# How ammonia shifts the dissolution potential of copper

Dear colleague,

Ammonia lowers the reversible potential of copper because it ties up Cu²⁺. The lowering can be worked out exactly for an ion with two binding sites. I solve that model first, with pH and ligand consumption included, and then set it beside the general formula.

## Conventions and premises

The electrode reaction, written as a reduction, is

$$\mathrm{Cu^{2+}+2e^-\rightleftharpoons Cu(s)},\qquad n=2 .$$

Square brackets denote concentrations divided by the standard concentration $c^\circ$ of one mole per litre, so binding constants are pure numbers. The solution is ideal, so these ratios are also the activities, and $\mathrm{pH}=-\log_{10}[\mathrm{H^+}]$. The metal is pure copper. All dissolved copper is Cu(II), and it binds nothing but NH₃. No copper solid other than the metal forms.

The Nernst equation then reads

$$E=E^\circ+\frac{RT}{nF}\ln[\mathrm{Cu^{2+}}],$$

where $[\mathrm{Cu^{2+}}]$ counts the ions without ammonia. I write $c_T$ for the total dissolved copper, free and complexed, and define

$$\Delta E=E(\text{with ammonia})-E(\text{without ammonia})$$

at the same $T$ and $c_T$. The bath without ammonia is a reference state in which the premises above still hold, so all its copper is Cu²⁺.

## An ion with two sites

Let each copper ion have two sites. A site is empty or holds one NH₃, with binding constant $K$, whatever the other site does. One site would give a single complex; two sites are the smallest number that gives a sum over complexes.

With $x=K[\mathrm{NH_3}]$, the four states of the ion have relative weights $1,\,x,\,x,\,x^2$. Their sum is $(1+x)^2$, so the fraction of ions with both sites empty is $1/(1+x)^2$, and

$$[\mathrm{Cu^{2+}}]=\frac{c_T}{(1+x)^2}.$$

Without ammonia $[\mathrm{Cu^{2+}}]=c_T$. Subtracting the two Nernst equations gives

$$\Delta E=-\frac{RT}{nF}\ln(1+x)^2=-\frac{RT}{F}\ln(1+x).$$

## From what you weigh in to free NH₃

You set the total ammonia $a_T$, which is divided among NH₃, NH₄⁺ and the copper sites. Acid–base equilibrium gives $[\mathrm{NH_4^+}]=10^{\mathrm{p}K_a-\mathrm{pH}}[\mathrm{NH_3}]$. With

$$s=1+10^{\mathrm{p}K_a-\mathrm{pH}},$$

the uncomplexed ammonia is $s[\mathrm{NH_3}]$. Each of the two sites is filled with probability $x/(1+x)$, so

$$a_T=\frac{s\,x}{K}+\frac{2c_T\,x}{1+x}.$$

Multiplying by $K(1+x)$ and collecting powers of $x$ gives

$$s x^2-g x-Ka_T=0,\qquad g=K(a_T-2c_T)-s .$$

The product of the roots is negative, so exactly one root is positive:

$$x=\frac12\,\frac{g+\sqrt{g^2+4sKa_T}}{s}.$$

This completes the solution: $T$, pH, $c_T$ and $a_T$ determine $\Delta E$.

## Numbers

Take $T$ = 298.15 K, total copper 0.01 mol/L, total ammonia 0.1 mol/L and a pH held at 9. For the model I assume $K$ = 1000 and $\mathrm{p}K_a$ = 9.2. The voltages below therefore belong to the model, not to a measured copper–ammonia bath.

The steps give:

- $s$ = 2.58 and $x$ = 31.2
- free NH₃: 0.0312 mol/L
- free Cu²⁺: 9.65 × 10⁻⁶ mol/L
- $\Delta E$ = −89.2 mV

At pH 7, with everything else unchanged, $x$ = 0.581 and $\Delta E$ = −11.8 mV. The direction follows from the ammonia balance. Its right-hand side rises with both $s$ and $x$, so at fixed $a_T$ a larger $s$ requires a smaller $x$. Lowering the pH raises $s$ and thus weakens the shift.

## The general statement

Let a metal ion M of charge $n+$, in equilibrium with its pure metal, form mononuclear complexes ML$_j$ with overall constants

$$\beta_j=\frac{[\mathrm{ML}_j]}{[\mathrm{M}][\mathrm{L}]^j}.$$

Charges on the complexes are omitted, and L is the free deprotonated ligand. Each complex contains one metal ion, so the metal balance is

$$c_T=[\mathrm{M}]\Bigl(1+\sum_j\beta_j[\mathrm{L}]^j\Bigr).$$

Inserting $[\mathrm{M}]$ into the Nernst equation and subtracting the ligand-free case at the same $c_T$ gives

$$\Delta E=-\frac{RT}{nF}\ln\Bigl(1+\sum_j\beta_j[\mathrm{L}]^j\Bigr).$$

In the two-site model, one NH₃ can sit on either site, so $\beta_1=K+K$. Two can be placed in one way, so $\beta_2=K^2$. The general formula becomes

$$\Delta E=-\frac{RT}{nF}\ln\bigl(1+2x+x^2\bigr),$$

and the argument of the logarithm is $(1+x)^2$. Model and general statement agree identically. With the numbers above, $\beta_1$ = 2000 and $\beta_2$ = 1.00 × 10⁶, and the general formula returns −89.2 mV.

The agreement requires the right concentration in the formula. For the bath at pH 9, three candidates give:

| Concentration inserted for [L] | Value (mol/L) | $\Delta E$ (mV) |
|---|---:|---:|
| Total ammonia | 0.1 | −119 |
| Uncomplexed ammonia, NH₃ + NH₄⁺ | 0.0806 | −113 |
| Free NH₃ | 0.0312 | −89.2 |

The last row is the model's solution. The first row counts ammonia that is already bound or protonated; the second still counts the protonated part. Both overstate the lowering.

$\Delta E$ is plotted against pH for the three candidates, with $T$ = 298.15 K, $c_T$ = 0.01, $a_T$ = 0.1, $K$ = 1000 and $\mathrm{p}K_a$ = 9.2 held fixed. In acid the correct shift, from free NH₃, fades towards zero while the other two candidates still predict a large lowering. In alkaline solution the curve for uncomplexed ammonia merges with the correct one, but the line for total ammonia stays below both.

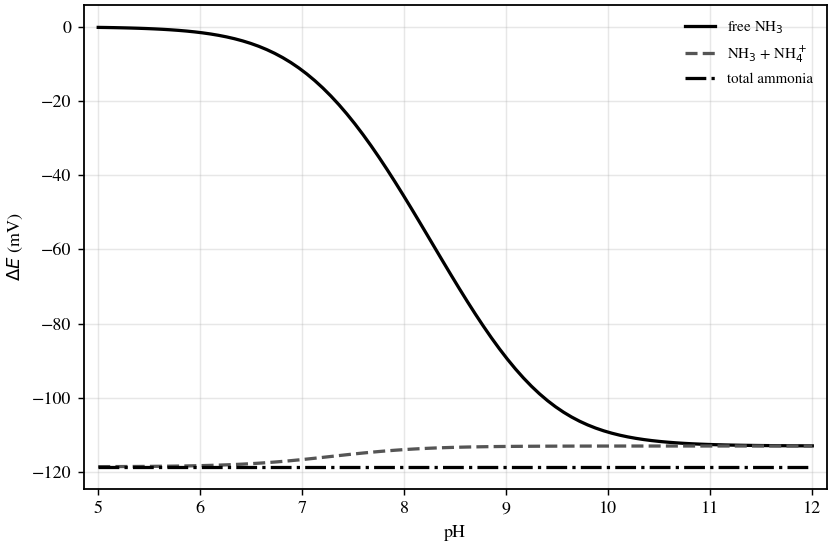

## Two consequences for your bench

**The slope counts ligands.** Differentiating the general formula at fixed $T$ and $c_T$ gives

$$\frac{\partial\Delta E}{\partial\log_{10}[\mathrm{L}]}=-\frac{RT\ln 10}{nF}\,\bar\jmath,\qquad
\bar\jmath=\frac{\sum_j j\beta_j[\mathrm{L}]^j}{1+\sum_j\beta_j[\mathrm{L}]^j}.$$

Here $\bar\jmath$ is the mean number of ligands per dissolved metal ion. In the two-site model $\bar\jmath=2x/(1+x)$. At pH 9 this is 1.94, and the slope is −57.3 mV per decade of free NH₃. If you plot the potential against the logarithm of free NH₃ at constant total copper, the local slope therefore gives the mean ligand number under the stated premises.

**The shift opens a window for dissolution.** The driving force for dissolution, per mole of copper, is $nF(E_{\text{applied}}-E)$ with $n=2$. Hold the electrode between the two reversible potentials. Copper then has a driving force to dissolve in the bath with ammonia and to deposit in the reference bath with the same total copper. In the model at pH 9, this window is 89.2 mV wide. At its midpoint the driving force has magnitude $F|\Delta E|$ in both baths, which is 8.61 kJ/mol, with opposite signs.